# Capacitor discharge through a Rompe–Weizel spark, in closed form

A charged metal tool is brought near a grounded conductor, and the gap breaks down. I want the voltage and current of the discharge when the spark's own falling resistance sets the pace. The result to derive is that the squared voltage falls along a logistic curve of rate $aV_0^2/(pd^2)$, and that the current peaks at $aCV_0^3/(3\sqrt3\,pd^2)$ when the voltage has dropped to $V_0/\sqrt3$.

## Premises and conventions

1. The tool and the grounded conductor form a capacitor of constant capacitance $C$. Its voltage is $V(t)>0$, and $V_0$ is the voltage before the discharge.
2. The spark is the single path for the charge. There is no series resistance, no inductance and no source that refills the capacitor.
3. The current $i$ counts as positive when it discharges the capacitor.
4. The spark has the Rompe–Weizel resistance

$$R(t)=\frac{d}{\sqrt{\dfrac{2a}{p}\,J(t)}},\qquad J(t)=\int_{-\infty}^{t} i^2\,dt' .\tag{1}$$

Here $d$ is the gap length, $p$ the gas pressure and $a$ the spark constant. All three stay constant during the pulse. Since $J$ has the unit A² s, the constant $a$ has the unit Pa m² V⁻² s⁻¹.

5. In the distant past the gap is insulating and the capacitor is full: $J\to0$ and $V\to V_0$ as $t\to-\infty$.

Premises 1 to 3 give the two circuit equations

$$i=-C\,\frac{dV}{dt},\qquad i=GV,\qquad G\equiv\frac1R .\tag{2}$$

## Why the start needs care

Suppose I began the integral at $t=0$ with $J(0)=0$. Squaring $i=GV$ and inserting (1) gives

$$\frac{dJ}{dt}=i^2=G^2V^2=\frac{2a}{pd^2}\,V^2J .$$

This is linear in $J$ for a given history $V(t)$, so its solution is

$$J(t)=J(0)\exp\!\left(\frac{2a}{pd^2}\int_0^tV^2\,dt'\right).$$

With $J(0)=0$ it stays zero. The resistance remains infinite and no discharge starts. A discharge therefore needs either an infinitely long run-up, as in premise 5, or a finite conductance at the chosen start. I take the run-up first and return to the finite seed below.

## Step 1: the conductance counts the dissipated energy

From (1),

$$G^2=\frac{2a}{pd^2}\,J .$$

I differentiate and use $dJ/dt=i^2=G^2V^2$:

$$2G\,\frac{dG}{dt}=\frac{2a}{pd^2}\,G^2V^2 .$$

During the discharge $G>0$, so I may divide by $2G$:

$$\frac{dG}{dt}=\frac{a}{pd^2}\,GV^2=\frac{a}{pd^2}\,Vi .\tag{3}$$

The product $Vi$ is the power delivered to the spark. The conductance thus grows in proportion to the energy the spark has received. The factor 2 under the root in (1) has cancelled against the 2 from differentiating the square.

## Step 2: the conductance as a function of voltage

The energy comes from the capacitor, so I replace $i$ in (3) by $-C\,dV/dt$:

$$\frac{dG}{dt}=-\frac{aC}{pd^2}\,V\frac{dV}{dt}=-\frac{aC}{2pd^2}\,\frac{d(V^2)}{dt}.$$

Both sides are total derivatives. I integrate from the distant past, where $G=0$ and $V=V_0$:

$$G=\frac{aC}{2pd^2}\left(V_0^2-V^2\right).\tag{4}$$

The integral over the current's history is gone. The present voltage fixes the present conductance.

## Step 3: the logistic law

I insert (4) into $-C\,dV/dt=GV$. The capacitance cancels:

$$\frac{dV}{dt}=-\frac{a}{2pd^2}\,V\left(V_0^2-V^2\right).\tag{5}$$

Let $u=V^2/V_0^2$. Then

$$\frac{du}{dt}=\frac{2V}{V_0^2}\frac{dV}{dt}=-\frac{a}{pd^2}\,\frac{V^2}{V_0^2}\left(V_0^2-V^2\right),$$

which is

$$\boxed{\;\frac{du}{dt}=-k\,u(1-u),\qquad k=\frac{aV_0^2}{pd^2}\;}\tag{6}$$

This is a falling logistic law. The lost fraction of the stored energy, $w=1-u$, obeys the rising form $dw/dt=kw(1-w)$ with the same rate.

To solve (6), I differentiate the logarithm of $(1-u)/u$:

$$\frac{d}{dt}\ln\frac{1-u}{u}=-\frac{1}{u(1-u)}\frac{du}{dt}=k .$$

The logarithm grows linearly in time. The equations contain no explicit time, so I can choose the origin freely. I put $t=0$ at the moment when half of the energy is gone, $u=1/2$. Then $(1-u)/u=e^{kt}$ and

$$V(t)=\frac{V_0}{\sqrt{1+e^{kt}}} .\tag{7}$$

The current follows from $i=-C\,dV/dt$:

$$i(t)=\frac{kCV_0}{2}\,\frac{e^{kt}}{\left(1+e^{kt}\right)^{3/2}} .\tag{8}$$

## Step 4: putting the solution back into the spark law

I differentiated (1) on the way, so I check that (7) and (8) satisfy the original integral law. With $x=e^{kt}$ and $dt=dx/(kx)$,

$$J=\frac{k^2C^2V_0^2}{4}\int_0^x\frac{y^2}{(1+y)^3}\,\frac{dy}{ky}
=\frac{kC^2V_0^2}{4}\int_0^x\frac{y\,dy}{(1+y)^3}.$$

The remaining integral is $x^2/[2(1+x)^2]$: its derivative is $x/(1+x)^3$, and it vanishes at $x=0$. Hence

$$J=\frac{kC^2V_0^2}{8}\left(\frac{x}{1+x}\right)^2 .$$

The integral converges at its lower end, and $J\to0$ in the distant past, as premise 5 requires. The conductance from (1) is then

$$\sqrt{\frac{2aJ}{pd^2}}=\sqrt{\frac{aV_0^2}{pd^2}\cdot\frac{kC^2}{4}}\;\frac{x}{1+x}=\frac{kC}{2}\,\frac{x}{1+x}.$$

The ratio of (8) to (7) is the same expression. The solution meets both the circuit equations and the spark law.

## Step 5: the peak current

By (4), with $v=V/V_0$, the current as a function of voltage is

$$i=GV=\frac{aCV_0^3}{2pd^2}\,\left(v-v^3\right),\qquad 0<v<1 .\tag{9}$$

The derivative of the bracket is $1-3v^2$. It is negative for $v>1/\sqrt3$ and positive for $v<1/\sqrt3$. As the voltage falls from $v=1$, the current therefore rises until $v=1/\sqrt3$ and declines afterwards. At that point

$$v-v^3=\frac1{\sqrt3}\left(1-\frac13\right)=\frac{2}{3\sqrt3},$$

and so

$$\boxed{\;i_{\rm p}=\frac{aCV_0^3}{3\sqrt3\,pd^2}=\frac{kCV_0}{3\sqrt3}\quad\text{at}\quad V=\frac{V_0}{\sqrt3}\;}\tag{10}$$

Equation (7) gives the time of the peak. Setting $1+e^{kt}=3$ yields

$$t_{\rm p}=\frac{\ln2}{k},$$

counted from the half-energy moment. At the peak $u=1/3$, so two thirds of the stored energy has already gone into the spark.

Step 5 is illustrated here by the voltage, its square and the current against $kt$, with the voltage scaled by $V_0$ and the current by $i_{\rm p}$, so that the curves hold for any fixed $k$, $C$ and $V_0$. The current peaks at $kt=\ln2$, just where the voltage curve crosses $1/\sqrt3$, and it falls more slowly than it rose.

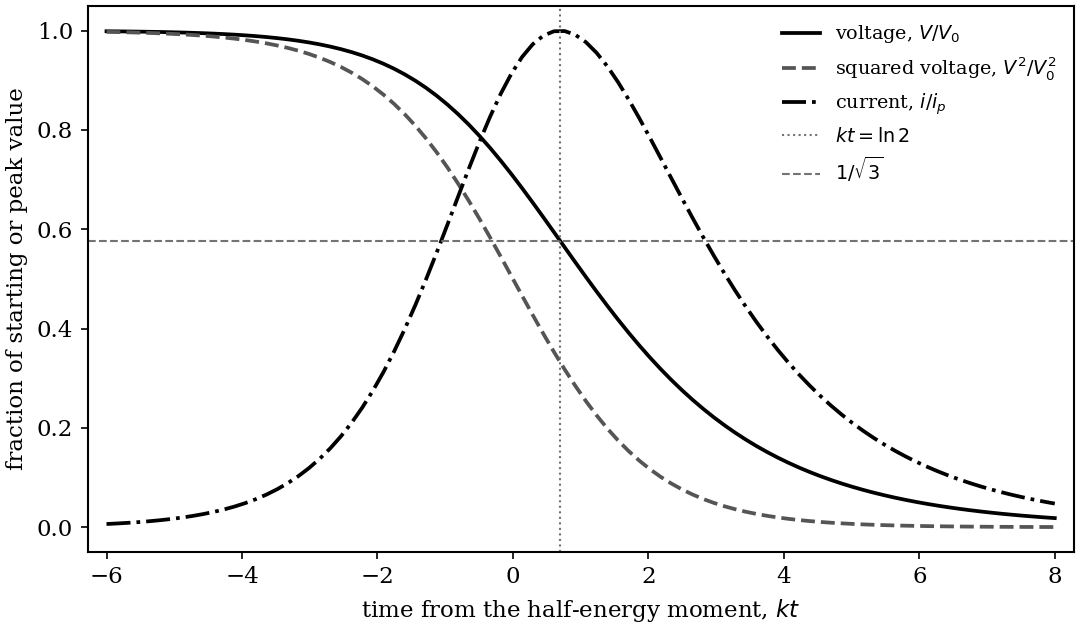

## Step 6: resistance, power and balances

Equation (4) can be written $G=\tfrac12kC(1-u)$. The spark resistance at the current peak and its final value are

$$R_{\rm p}=\frac{3}{kC},\qquad R_\infty=\frac{2}{kC}=\frac{2pd^2}{aCV_0^2}.\tag{11}$$

The late decay agrees with this. For $kt\gg1$, (7) tends to $V_0e^{-kt/2}$, and $k/2=1/(R_\infty C)$ is the rate of an ordinary RC discharge through the final resistance.

The power in the spark is

$$P=Vi=\frac{kCV_0^2}{2}\,u(1-u).$$

It is greatest at $u=1/2$, that is at $t=0$, with the value $kCV_0^2/8$. The power peak precedes the current peak by $\ln2/k$.

The totals close. The charge is

$$\int_{-\infty}^{\infty}i\,dt=\frac{CV_0}{2}\int_0^\infty\frac{dx}{(1+x)^{3/2}}=CV_0,$$

and the energy is

$$\int_{-\infty}^{\infty}Vi\,dt=\frac{CV_0^2}{2}\int_0^\infty\frac{dx}{(1+x)^2}=\frac{CV_0^2}{2}.$$

All the stored charge and energy pass through the spark.

## Step 7: the rise time

I define the rise time $t_{\rm r}$ as the interval in which the current climbs from one tenth to nine tenths of its peak. On the rising side I need the voltage at which $i=f\,i_{\rm p}$, with $0<f<1$. From (9) and (10),

$$v-v^3=\frac{2f}{3\sqrt3}.$$

I substitute $v=(2/\sqrt3)\cos\varphi$:

$$v-v^3=\frac{2}{3\sqrt3}\left(3\cos\varphi-4\cos^3\varphi\right)=-\frac{2}{3\sqrt3}\cos3\varphi .$$

The condition becomes $\cos3\varphi=-f$. The rising side has $1/\sqrt3<v<1$, hence $\pi/6<\varphi<\pi/3$ and $\pi/2<3\varphi<\pi$. The principal arccosine lies in this interval, so

$$v_f=\frac{2}{\sqrt3}\cos\!\left(\frac{\arccos(-f)}{3}\right),\qquad
k\,t_f=\ln\!\left(\frac1{v_f^2}-1\right).\tag{12}$$

The second formula is (7) solved for time. The rise time is $t_{\rm r}=t_{9/10}-t_{1/10}$. Evaluating (12) gives $k\,t_{\rm r}=$ 3.12, a pure number. The rise time is therefore inversely proportional to $k$ and independent of $C$.

## Step 8: a finite seed

Now let the discharge begin at $t=0$ with voltage $V_0$ and a finite conductance $G_0$. The spark law is then $G^2=G_0^2+(2a/pd^2)\int_0^ti^2dt'$. Its derivative is unchanged, so (3) still holds. Integrating as in step 2 gives

$$G=G_0+\frac{aC}{2pd^2}\left(V_0^2-V^2\right)=\frac{kC}{2}\,(1+b-u),\qquad b=\frac{2G_0}{kC}=G_0R_\infty .$$

Here $k$ and $R_\infty$ keep their definitions (6) and (11). The voltage equation becomes

$$\frac{du}{dt}=-k\,u\,(1+b-u).$$

It has the form (6) with $V_0^2$ replaced by $(1+b)V_0^2$. With $u(0)=1$ its solution is

$$u=\frac{1+b}{1+b\,e^{k(1+b)t}} .\tag{13}$$

The seeded current peaks when $u=(1+b)/3$. This value lies below the starting value 1 if $b<2$. For such seeds, the denominator in (13) must equal 3, which gives

$$t_{\rm peak}=\frac{\ln(2/b)}{k(1+b)},\qquad i_{\rm peak}=(1+b)^{3/2}\,i_{\rm p}.\tag{14}$$

For $b\to0$ the peak current tends to (10), while the waiting time grows as $\ln(2/b)/k$. If I count time from the moment when $b\,e^{k(1+b)t}=1$, then (13) tends to the square of (7) divided by $V_0^2$. The unseeded solution is thus the limit of vanishing seeds. A small seed shifts the pulse in time and leaves its limiting shape unchanged.

## What the formulas say about scaling

At a fixed gap, pressure and spark constant, the rate grows as $V_0^2$ and the peak current as $V_0^3$. One power of $V_0$ in the current comes from the charge, and two come from the faster breakdown of the spark resistance.

At a fixed voltage, capacitance, pressure and spark constant, shortening the gap to half its length makes both $k$ and $i_{\rm p}$ four times as large. The charge $CV_0$ stays the same, and it passes in a quarter of the time.

If instead the starting field $E_0=V_0/d$ is held fixed, then $k=aE_0^2/p$ no longer changes with $V_0$. The peak current is then proportional to $CV_0$.

## Numerical illustration: a hand-held metal tool

The tool is at 5 kV, and the gap is 1 mm long. I treat the tool as a model capacitor against a grounded metal plate, with an assumed capacitance of 10 pF. The hand supplies no charge during the pulse, in accordance with premise 2. I further assume a gas pressure of 100 kPa and a spark constant of 10 Pa m² V⁻² s⁻¹.

The rate is

$$k=\frac{aV_0^2}{pd^2},\quad\text{which comes to}$$

2.50 ns⁻¹. The other results of the model are:

| Quantity | Formula | Value |
|---|---|---|
| Peak current | $kCV_0/(3\sqrt3)$ | 24.1 A |
| Voltage at the current peak | $V_0/\sqrt3$ | 2.89 kV |
| Current peak after half-energy moment | $\ln2/k$ | 0.277 ns |
| Rise time, one tenth to nine tenths | $t_{9/10}-t_{1/10}$ | 1.25 ns |
| Spark resistance at the current peak | $3/(kC)$ | 120 Ω |
| Final spark resistance | $2/(kC)$ | 80 Ω |
| Greatest power | $kCV_0^2/8$ | 78.1 kW |
| Total charge | $CV_0$ | 50 nC |
| Total energy | $CV_0^2/2$ | 125 µJ |

For an assumed seed ratio $b=$ 0.01, equation (14) puts the current peak 2.10 ns after the start and gives a peak of 24.4 A. These values belong to the model with its assumed capacitance, pressure, spark constant and seed.